# Second-law and third-law sublimation enthalpies from one set of vapour pressures

**Student:** I have $N=9$ vapour pressures over a gold sample, made for the exercise and rounded to three figures. I am to infer the sublimation enthalpy $\Delta H_\mathrm{r}$ at the reference temperature $T_\mathrm{r}$ = 298.15 K, the scatter of the readings, and a possible calibration factor of the gauge. Why not take the slope of $\ln p$ against $1/T$ and be done?

| $T$ / K | $p$ / Pa |
|---|---|
| 1300 | 0.00141 |
| 1350 | 0.00469 |
| 1400 | 0.0150 |
| 1450 | 0.0412 |
| 1500 | 0.107 |
| 1550 | 0.279 |
| 1600 | 0.628 |
| 1650 | 1.44 |
| 1700 | 2.96 |

**Lecturer:** That slope gives the enthalpy difference between the phases at the temperature of the measurement. To reach $T_\mathrm{r}$ we need a model. Let the vapour be a monatomic ideal gas of atomic mass $m$ = 196.97 amu, with an assumed ground-state degeneracy $g$ = 2 and no excited levels. Let the solid be an Einstein crystal with an assumed $\theta$ = 120 K. It melts at an assumed $T_\mathrm{m}$ = 1340 K with an assumed enthalpy of fusion $L$ = 12.5 kJ/mol, and the liquid has the same heat-capacity function as the crystal. We take the Gibbs energy of the condensed phase to be independent of pressure. Whatever we infer belongs to this model and these readings, and is no measurement of real gold.

## From equilibrium to a straight line

**Lecturer:** All quantities are molar, $\Delta$ means gas minus condensed phase, and the standard pressure is $p^\circ$ = 100 kPa. Define the free-energy function (fef) of each phase by

$$\Phi(T)=-\frac{G^\circ(T)-H^\circ(T_\mathrm{r})}{T},$$

where for the liquid, too, $H^\circ(T_\mathrm{r})$ is that of the solid. Equality of the chemical potentials gives $-RT\ln(p/p^\circ)=\Delta G^\circ=\Delta H_\mathrm{r}-T\Delta\Phi$, so that

$$\Delta H_\mathrm{r}=T\left[\Delta\Phi-R\ln\frac{p}{p^\circ}\right].\tag{1}$$

With the thermal wavelength $\Lambda=(2\pi\hbar^2/mk_\mathrm{B}T)^{1/2}$, the partition functions of the free atom and of three oscillators per atom give

$$\frac{\Phi_\mathrm{gas}}{R}=\ln\frac{gk_\mathrm{B}T}{p^\circ\Lambda^3}+\frac{5T_\mathrm{r}}{2T},$$

$$\frac{\Phi_\mathrm{solid}}{R}=-3\ln\left(1-e^{-\theta/T}\right)+\frac{3\theta}{T\left(e^{\theta/T_\mathrm{r}}-1\right)}.$$

The liquid has $G_\mathrm{liquid}=G_\mathrm{solid}+L(1-T/T_\mathrm{m})$, so above $T_\mathrm{m}$ we add $L(1/T_\mathrm{m}-1/T)$ to $\Phi_\mathrm{solid}$.

**Student:** Then a single pressure gives the enthalpy, with no slope at all. What have I paid for that?

**Lecturer:** You have supplied absolute entropies. From the definition, $\Phi(T_\mathrm{r})=S^\circ(T_\mathrm{r})$, and the crystal's entropy is counted from zero at $T=0$. That makes (1) the third-law route. The Gibbs–Helmholtz relation gives the temperature dependence,

$$\frac{d\Delta\Phi}{dT}=\frac{\Delta H(T)-\Delta H_\mathrm{r}}{T^2},\qquad\text{so that}\qquad\frac{d\ln p}{dT}=\frac{\Delta H(T)}{RT^2}.\tag{2}$$

The difference $\Delta H(T)-\Delta H_\mathrm{r}$ follows from the heat capacities and $L$. The absolute entropies therefore enter $\Delta\Phi$ as one additive constant, and a method that uses a slope does without them. That is the second-law route.

**Student:** And where do the errors come in?

**Lecturer:** Write each reading as $p_i=f\,p(T_i)\,e^{\varepsilon_i}$. The factor $f$ is the same for all points. The $\varepsilon_i$ are independent, with mean zero and a common standard deviation $s$. For now the temperatures and $\Delta\Phi$ are taken as correct. Put

$$x_i=\frac1{T_i},\qquad z_i=\frac{\Delta\Phi(T_i)}{R}-\ln\frac{p_i}{p^\circ}.$$

Then (1) becomes

$$z_i=\frac{\Delta H_\mathrm{r}}{R}\,x_i-\ln f-\varepsilon_i.\tag{3}$$

This is one straight line on both sides of the melting point. Here are the ordinates, with the single-point third-law values $H_i=RT_iz_i$.

| $T$ / K | $\Delta\Phi/R$ | $z$ | $H_i$ / (kJ/mol) |
|---|---|---|---|
| 1300 | 15.621 | 33.698 | 364.23 |
| 1350 | 15.598 | 32.473 | 364.50 |
| 1400 | 15.544 | 31.257 | 363.84 |
| 1450 | 15.493 | 30.196 | 364.04 |
| 1500 | 15.446 | 29.193 | 364.09 |
| 1550 | 15.400 | 28.190 | 363.29 |
| 1600 | 15.357 | 27.335 | 363.65 |
| 1650 | 15.316 | 26.465 | 363.07 |
| 1700 | 15.278 | 25.705 | 363.33 |

## Random errors

**Student:** Both methods use the same nine points. I don't see how one can be more precise than the other.

**Lecturer:** They fit different numbers of parameters. The second law fits (3) with a free intercept. The third law sets $f=1$ and forces the line through the origin. Let a bar denote the mean over the points, and put $S_{xx}=\sum(x_i-\bar x)^2$ and $Q=\sum x_i^2$. Least squares gives

$$H_\mathrm{II}=R\sum w_iz_i,\quad w_i=\frac{x_i-\bar x}{S_{xx}};\qquad H_\mathrm{III}=R\sum v_iz_i,\quad v_i=\frac{x_i}{Q}.$$

The second of these is the mean of the $H_i$ with weights $x_i^2/Q$, which are proportional to the inverse variances $(RT_is)^{-2}$. Now insert (3), using $\sum w_i=0$ and $\sum w_ix_i=\sum v_ix_i=1$:

$$H_\mathrm{II}=\Delta H_\mathrm{r}-R\sum w_i\varepsilon_i,\qquad H_\mathrm{III}=\Delta H_\mathrm{r}-RT_*\ln f-R\sum v_i\varepsilon_i.\tag{4}$$

Here $T_*=\sum v_i$ is the mean temperature with those same weights, 1478 K for your points. Variances of independent errors add, and $\sum w_i^2=1/S_{xx}$, $\sum v_i^2=1/Q$. Hence the standard errors are

$$\sigma_\mathrm{II}=\frac{Rs}{\sqrt{S_{xx}}},\qquad\sigma_\mathrm{III}=\frac{Rs}{\sqrt Q}.\tag{5}$$

Since $Q=S_{xx}+N\bar x^2$, the third-law error is the smaller. The second law measures the slope across the spread of the $x_i$, and the third law measures it across their distance from the origin.

**Student:** Those sums don't tell me how to plan a run. How do they depend on the temperature range?

**Lecturer:** Spread $N$ points evenly over a range $\Delta T$, ends included, about the mean $\bar T$. The step is $\Delta T/(N-1)$, and summing the squares gives

$$\sum(T_i-\bar T)^2=\frac{N\,\Delta T^2}{12}\,\frac{N+1}{N-1}.$$

To leading order in $\Delta T/\bar T$ we have $x_i-\bar x\approx-(T_i-\bar T)/\bar T^2$ and $Q\approx N/\bar T^2$. Then (5) becomes

$$\sigma_\mathrm{II}\approx\frac{R\bar T^2s}{\Delta T}\sqrt{\frac{12}{N}}\sqrt{\frac{N-1}{N+1}},\qquad\sigma_\mathrm{III}\approx\frac{R\bar Ts}{\sqrt N}.\tag{6}$$

For large $N$ the last root in $\sigma_\mathrm{II}$ tends to 1, and

$$\frac{\sigma_\mathrm{II}}{\sigma_\mathrm{III}}\approx\sqrt{12}\,\frac{\bar T}{\Delta T}.\tag{7}$$

Halving the range at fixed $N$ and $\bar T$ doubles the second-law error and, to this order, leaves the third-law error as it was.

**Student:** Nine is not a large number, and my range is not that narrow. Besides, nobody has told me $s$.

**Lecturer:** Estimate $s^2$ as the sum of squared residuals of the free line divided by $N-2$, because two parameters were fitted. That gives $s$ = 0.021. With this estimate in (5), and with ± denoting one standard error,

$H_\mathrm{II}$ = (368.3 ± 1.0) kJ/mol,

$H_\mathrm{III}$ = (363.85 ± 0.09) kJ/mol.

We can check the expansion against the sums. With $\bar T$ = 1500 K and $\Delta T$ = 400 K, (6) gives 1.04 and 0.0892 kJ/mol, against 1.02 and 0.0882 kJ/mol from (5). Each pair agrees within 2 per cent. The ratio of the errors is 11.6 from the sums and 11.6 from (6). The large-$N$ form (7) gives 13.0.

## A constant factor in the pressure

**Student:** Then something is wrong. The two enthalpies differ by 4.4 kJ/mol, which is 50 times your fine third-law error.

**Lecturer:** That error describes the scatter, and it contains nothing about $f$. Look at (4). A constant factor moves every $z_i$ by the same amount, so it leaves the slope and $H_\mathrm{II}$ unchanged. It shifts each $H_i$ by $-RT_i\ln f$ and their weighted mean by $-RT_*\ln f$. A gauge that reads high makes the substance look more volatile and lowers the third-law enthalpy. This shift carries no factor $N^{-1/2}$, so further readings do not average it away.

**Student:** Or the slope is simply unlucky. To test that, do I add the two errors in quadrature?

**Lecturer:** No, because both estimates contain the same $\varepsilon_i$. Their covariance is $R^2s^2\sum w_iv_i=R^2s^2/Q=\sigma_\mathrm{III}^2$. Therefore

$$\operatorname{Var}(H_\mathrm{II}-H_\mathrm{III})=\sigma_\mathrm{II}^2+\sigma_\mathrm{III}^2-2\sigma_\mathrm{III}^2=\sigma_\mathrm{II}^2-\sigma_\mathrm{III}^2.$$

Your difference is 4.3 times its standard error, and we attribute it to $f$. Write the fitted intercept as $-\ln\hat f$. The normal equation $\sum x_iz_i=(H_\mathrm{II}/R)\,Q-\ln\hat f\sum x_i$, multiplied by $R/Q$, gives

$$\ln\hat f=\frac{H_\mathrm{II}-H_\mathrm{III}}{RT_*},\qquad\sigma_{\ln f}=\frac{\sqrt{\sigma_\mathrm{II}^2-\sigma_\mathrm{III}^2}}{RT_*}.\tag{8}$$

So $\ln\hat f$ = 0.36 ± 0.08, or $\hat f$ = 1.43. Comparing the two enthalpies is the same test as asking whether the line passes through the origin.

The plot below shows your single-point values $H_i$ against $T$, together with the free line multiplied by $RT$, which is $H_\mathrm{II}-RT\ln\hat f$ with $\ln\hat f$ = 0.36. With $f=1$ the $H_i$ would scatter about a constant, but yours drift downward as $T$ rises. The third law reads this line among the points, at $T_*$ = 1478 K, while the second law follows it all the way to $T=0$, where the gauge factor drops out, and pays for the long extrapolation with its larger standard error.

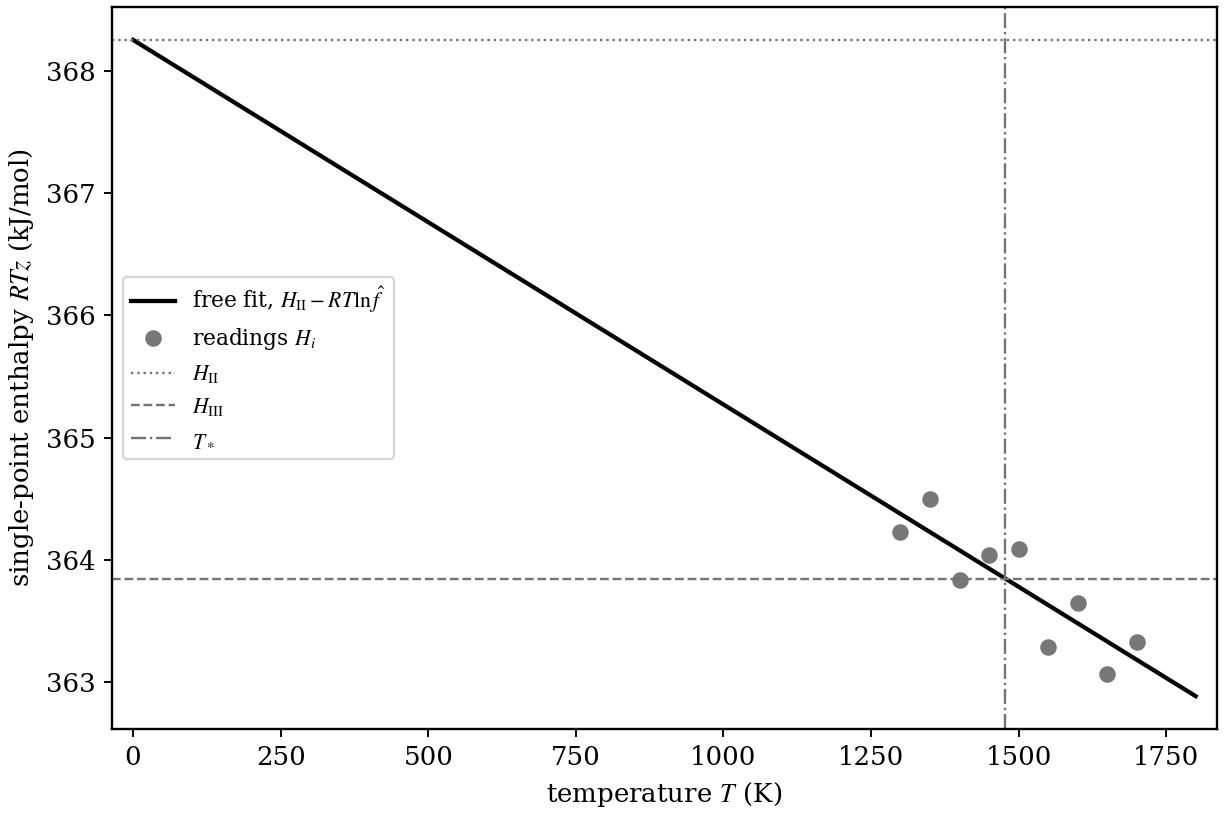

**Student:** Then why use the third law at all, if it can be biased?

**Lecturer:** Compare the mean square errors. By (4) they are $\sigma_\mathrm{II}^2$ and $\sigma_\mathrm{III}^2+(RT_*\ln f)^2$. The third-law value has the smaller one when

$$|\ln f|<\sigma_{\ln f}.$$

For your run it wins if you know beforehand that $|\ln f|$ is below 0.083. The run cannot guarantee that by itself, because this bound is also the standard error with which it measures $\ln f$. And for the bias to stay below $\sigma_\mathrm{III}$, you need $|\ln f|$ below $\sigma_\mathrm{III}/RT_*$, which is 0.0072.

## Errors that imitate the gauge

**Student:** You blame the gauge, but you assumed the entropies. What if they are wrong?

**Lecturer:** Suppose the $\Delta\Phi/R$ we used is too large by a constant $\eta$. Every $z_i$ rises by $\eta$, so $H_\mathrm{II}$ is unchanged and $H_\mathrm{III}$ rises by $RT_*\eta$. The intercept then measures $\ln f-\eta$, and these pressures cannot separate the two terms. Had we left out the degeneracy $g$, for instance, we would have $\eta=-\ln g$, and $H_\mathrm{III}$ would be lower by 8.5 kJ/mol, with the same residuals about the free line.

**Student:** So at least the slope is safe from systematic errors.

**Lecturer:** It is safe from those that are constant in $z$. Let the thermometer read high by a constant $\delta$, with no point carried across $T_\mathrm{m}$, and take $f=1$ with no scatter. The pressure entered at $T_i$ then belongs to $T_i-\delta$. By (2), to first order in $\delta$, the ordinate is too large by

$$\delta z_i=\frac{\Delta H(T_i)}{R}\,x_i^2\,\delta.$$

The two estimates move by $R\sum w_i\,\delta z_i$ and $R\sum v_i\,\delta z_i$. Over a narrow range with constant $\Delta H$, the first sum takes the slope of $x^2$, which is $2x$, and the second takes the ratio $x^2/x$. The shifts are then $2\Delta H\,\delta/\bar T$ for the second law and $\Delta H\,\delta/\bar T$ for the third.

For your points, take $\Delta H(T)$ from (2) with $\Delta H_\mathrm{r}=H_\mathrm{II}$. An offset of 1 K raises $H_\mathrm{II}$ by 0.50 kJ/mol and $H_\mathrm{III}$ by 0.24 kJ/mol, so the slope is about twice as sensitive. Through (8), the same offset imitates a $\ln f$ of 0.021.

## The inferred enthalpy

**Student:** Then I need information from outside the run. Suppose the thermometer is right, and I check the gauge against a known pressure.

**Lecturer:** Take a calibration, also made for the exercise, that gives $f_\mathrm{c}$ = 1.39 with a standard error $u$ = 0.02 in $\ln f_\mathrm{c}$, independent of the nine readings. Removing the shift in (4) gives

$$H_\mathrm{c}=H_\mathrm{III}+RT_*\ln f_\mathrm{c},\qquad\sigma_\mathrm{c}^2=\sigma_\mathrm{III}^2+(RT_*u)^2.$$

The result is $H_\mathrm{c}$ = (367.89 ± 0.26) kJ/mol. The calibration contributes 0.25 kJ/mol to the error, more than the scatter does. The calibration also separates the two terms in the intercept: $\hat\eta=\ln f_\mathrm{c}-\ln\hat f$, with variance $u^2+\sigma_{\ln f}^2$. That is $\hat\eta$ = -0.03 ± 0.09, within one standard error of zero.

**Student:** Then let me correct for $\hat\eta$ as well, and be rid of the assumed entropies.

**Lecturer:** Subtract $RT_*\hat\eta$ from $H_\mathrm{c}$ and use (8):

$$H_\mathrm{c}-RT_*\hat\eta=H_\mathrm{III}+RT_*\ln\hat f=H_\mathrm{II}.$$

You are back at the second-law value, with its error. The gain in precision came from knowing the intercept independently of the run.

**Student:** So I report two results with their premises. With correct temperatures, the model's heat capacities and enthalpy of fusion, and any constant gauge factor, $\Delta H_\mathrm{r}$ = (368.3 ± 1.0) kJ/mol. If I also accept the model's absolute entropies and the calibration, $\Delta H_\mathrm{r}$ = (367.89 ± 0.26) kJ/mol.